# Photon-limited local CD uniformity of contact holes

The number of photons absorbed in a contact hole fluctuates from hole to hole. If this fluctuation acts as a dose error common to the whole hole, the standard deviation of the hole diameter is

$$\sigma_{CD}=\frac{2}{\mathrm{ILS}\,\sqrt N},$$

and the dose that keeps it at a chosen value $\sigma_{CD}$ is

$$D=\frac{4\,h\nu}{a\,A\,\mathrm{ILS}^2\,\sigma_{CD}^2}.$$

This page derives both formulas.

## Symbols and conventions

- $CD$ is the nominal hole diameter, $R=CD/2$ the nominal radius and $A=\pi\,CD^2/4$ the nominal hole area. Photons are counted over this fixed area.
- $D$ is the incident energy per unit area, averaged over $A$ and over many identical exposures.
- $g(r)$ is the mean image at distance $r$ from the hole centre. It is scaled so that its average over $A$ is 1. The mean local dose is then $D\,g(r)$.
- $h\nu$ is the photon energy, and $a$ is the fraction of incident photons that the resist film absorbs.
- $K$ is the number of photons absorbed within $A$ in one particular hole, and $N=\langle K\rangle$ is its mean.
- ILS is the image log-slope at the nominal edge, counted positive:

$$\mathrm{ILS}=-\left.\frac{d\ln g}{dr}\right|_{r=R}.$$

ILS has the unit of an inverse length. All uniformities are quoted as one standard deviation.

## Premises

1. **Poisson arrival.** The number of photons incident on $A$ is Poisson distributed.
2. **Independent absorption.** Each incident photon is absorbed with the same probability $a$, independently of the others.
3. **Common dose error.** In a given hole, the effective absorbed-photon density is the mean density multiplied by one factor, $K/N$. The factor is the same at the centre and all around the edge.
4. **Threshold resist.** The resist is positive-tone and the hole is bright. The hole opens where the effective absorbed density exceeds a fixed threshold, and the nominal exposure places the edge at $r=R$.
5. **Small fluctuations.** The relative dose error and the edge shift are kept to first order.
6. **No other variation.** The image, the absorbed fraction and the threshold are identical for all holes. This is what "photon-limited" means here.

Premise 3 is a model of how the resist turns a random photon pattern into a contour. It does not follow from premises 1 and 2.

## Step 1: mean number of absorbed photons

The mean energy incident on the hole is the local dose integrated over the area. Since $g$ averages to 1 over $A$, this energy is $DA$. Dividing by the photon energy gives the mean incident count,

$$\mu=\frac{DA}{h\nu}.$$

A fraction $a$ of these photons is absorbed, so

$$N=a\mu=\frac{a\,D\,A}{h\nu}.$$

## Step 2: the absorbed count is Poisson distributed

Suppose $M$ photons arrive. By premise 2 the number absorbed is binomial. Averaging over the Poisson distribution of $M$ gives

$$P(K)=\sum_{M=K}^{\infty}e^{-\mu}\frac{\mu^M}{M!}\,\frac{M!}{K!\,(M-K)!}\,a^K(1-a)^{M-K}.$$

Cancel $M!$ and set $j=M-K$:

$$P(K)=e^{-\mu}\frac{(a\mu)^K}{K!}\sum_{j=0}^{\infty}\frac{[(1-a)\mu]^j}{j!}.$$

The remaining sum is $e^{(1-a)\mu}$, hence

$$P(K)=e^{-N}\frac{N^K}{K!},\qquad N=a\mu.$$

The absorbed count is again Poisson distributed, with the reduced mean $N$. Its variance follows from

$$\langle K(K-1)\rangle=\sum_{K=2}^{\infty}e^{-N}\frac{N^K}{(K-2)!}=N^2,$$

which gives

$$\mathrm{Var}(K)=\langle K(K-1)\rangle+\langle K\rangle-\langle K\rangle^2=N^2+N-N^2=N.$$

It is therefore the absorbed count, not the incident count, that sets the noise.

## Step 3: relative dose error

Define the relative dose error of one hole as

$$\varepsilon=\frac{K-N}{N},\qquad\text{so that}\qquad \frac KN=1+\varepsilon .$$

Its mean is zero. Its variance is $\mathrm{Var}(K)/N^2=1/N$, and therefore

$$\sigma_\varepsilon=\frac{1}{\sqrt N}.$$

## Step 4: from dose error to edge shift

The mean absorbed density at radius $r$ is $a\,D\,g(r)/(h\nu)$. At nominal exposure the edge lies at $R$, so the threshold density equals $a\,D\,g(R)/(h\nu)$.

With the dose error of premise 3, the edge moves to $R+\delta$, where the effective density again equals the threshold. The common factor $aD/(h\nu)$ cancels:

$$(1+\varepsilon)\,g(R+\delta)=g(R).$$

Take the logarithm:

$$\ln(1+\varepsilon)+\ln g(R+\delta)-\ln g(R)=0.$$

To first order, $\ln(1+\varepsilon)=\varepsilon$. By the definition of ILS, the difference of the other two terms is $-\mathrm{ILS}\,\delta$. Hence

$$\varepsilon-\mathrm{ILS}\,\delta=0\quad\Longrightarrow\quad \delta=\frac{\varepsilon}{\mathrm{ILS}}.$$

A hole that absorbs more photons than the mean has $\varepsilon>0$ and its edge moves outward. For a dark hole in a negative-tone resist, $g$ rises outward at the edge and $\delta$ changes sign. Its variance stays the same if ILS denotes the magnitude of the slope.

## Step 5: from edge shift to diameter

A diameter has two ends. The image is rotationally symmetric and the dose error is common, so both ends move outward by the same $\delta$:

$$\Delta CD=2\delta=\frac{2\varepsilon}{\mathrm{ILS}}.$$

Taking the standard deviation and inserting $\sigma_\varepsilon=1/\sqrt N$ gives the first result:

$$\boxed{\sigma_{CD}=\frac{2}{\mathrm{ILS}\,\sqrt N}}$$

**Where the factor 2 comes from.** Let the two end shifts each have variance $1/(\mathrm{ILS}^2N)$ and correlation coefficient $\rho$. The variance of their sum is

$$\mathrm{Var}(\Delta CD)=\frac{2(1+\rho)}{\mathrm{ILS}^2N}.$$

A common dose error means $\rho=1$, which gives the numerator 4 and, after the square root, the factor 2. Uncorrelated ends with the same individual variances would give $\sqrt2$ instead.

## Step 6: required dose

Square the boxed result and insert $N=aDA/(h\nu)$ from step 1:

$$\sigma_{CD}^2=\frac{4}{\mathrm{ILS}^2N}=\frac{4\,h\nu}{\mathrm{ILS}^2\,a\,D\,A}.$$

Solving for $D$ gives the second result:

$$\boxed{D=\frac{4\,h\nu}{a\,A\,\mathrm{ILS}^2\,\sigma_{CD}^2}}$$

With the other quantities fixed, halving $\sigma_{CD}$ takes four times the dose. Doubling ILS reduces the required dose by a factor of four, while doubling the absorbed fraction reduces it by a factor of two.

## Step 7: scaling with hole size

Define the normalised image log-slope $\mathrm{NILS}=\mathrm{ILS}\cdot CD$, which has no unit. Inserting $A=\pi\,CD^2/4$ into the expression for $\sigma_{CD}^2$ and taking the root gives

$$\sigma_{CD}=\frac{4}{\mathrm{NILS}}\sqrt{\frac{h\nu}{\pi\,a\,D}}.$$

The diameter has dropped out. At fixed NILS, dose, photon energy and absorbed fraction, a smaller hole has the same absolute $\sigma_{CD}$, because its smaller photon count is offset by its steeper ILS.

If instead the relative uniformity $s=\sigma_{CD}/CD$ is prescribed, solving for the dose gives

$$D=\frac{16\,h\nu}{\pi\,a\,\mathrm{NILS}^2\,s^2\,CD^2}.$$

At fixed NILS and fixed $s$, the required dose grows as $1/CD^2$.

## Numerical illustration: an EUV contact hole

Consider a model contact hole of 20 nm diameter, exposed at a wavelength of 13.5 nm. The dose averaged over the hole is 50 mJ/cm², and the resist absorbs 20 percent of the incident photons. The image log-slope is an assumed 0.1 nm⁻¹, so the uniformities and the required dose below belong to this model.

The photon energy follows from $h\nu=hc/\lambda$, with $\lambda$ the vacuum wavelength. The formulas above then give:

| Quantity | Formula | Value |
|---|---|---|
| Photon energy | $hc/\lambda$ | 91.8 eV |
| Hole area | $\pi\,CD^2/4$ | 314 nm² |
| Mean incident photons | $DA/(h\nu)$ | 1.07 × 10⁴ |
| Mean absorbed photons | $aDA/(h\nu)$ | 2140 |
| Relative dose error | $1/\sqrt N$ | 2.16 percent |
| CD standard deviation | $2/(\mathrm{ILS}\sqrt N)$ | 0.433 nm |

Here NILS is 2.0. The relative CD error is $2/\mathrm{NILS}$ times the relative dose error, so the two are equal in this example.

**Check of the first-order step.** Let $\ln g$ be linear in $r$ over the range that the edge sweeps. The threshold condition of step 4 then gives $\Delta CD=(2/\mathrm{ILS})\ln(K/N)$ without expanding the logarithm. Its standard deviation is computed by summing over the Poisson distribution for all counts within seven standard deviations of the mean. The omitted counts have a total probability below one in a million. The sum gives 0.433 nm, which agrees with the first-order value to within one part in a thousand.

**Dose for a tighter target.** Let the target be $\sigma_{CD}=$ 0.3 nm, with the same hole, image and absorbed fraction. The second boxed formula gives a required dose of 104 mJ/cm², which is 2.08 times the dose assumed at the start of this example.

The plot below shows $\sigma_{CD}$ against dose for three values of ILS, with the hole diameter fixed at 20 nm, the wavelength at 13.5 nm and the absorbed fraction at 20 percent. Each curve flattens as the dose rises, so further improvement costs more and more dose. With a steeper image, the curve meets the target of 0.3 nm at a lower dose.

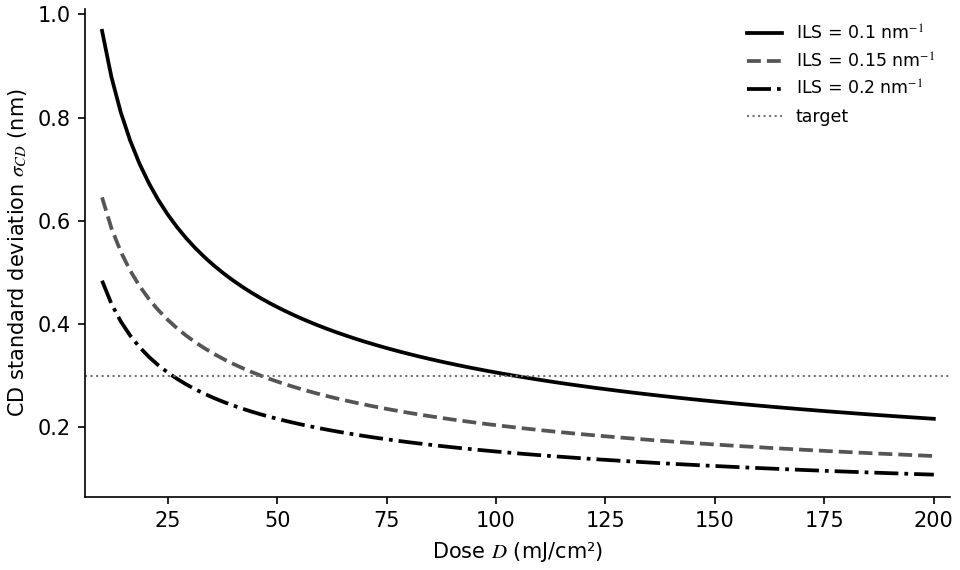

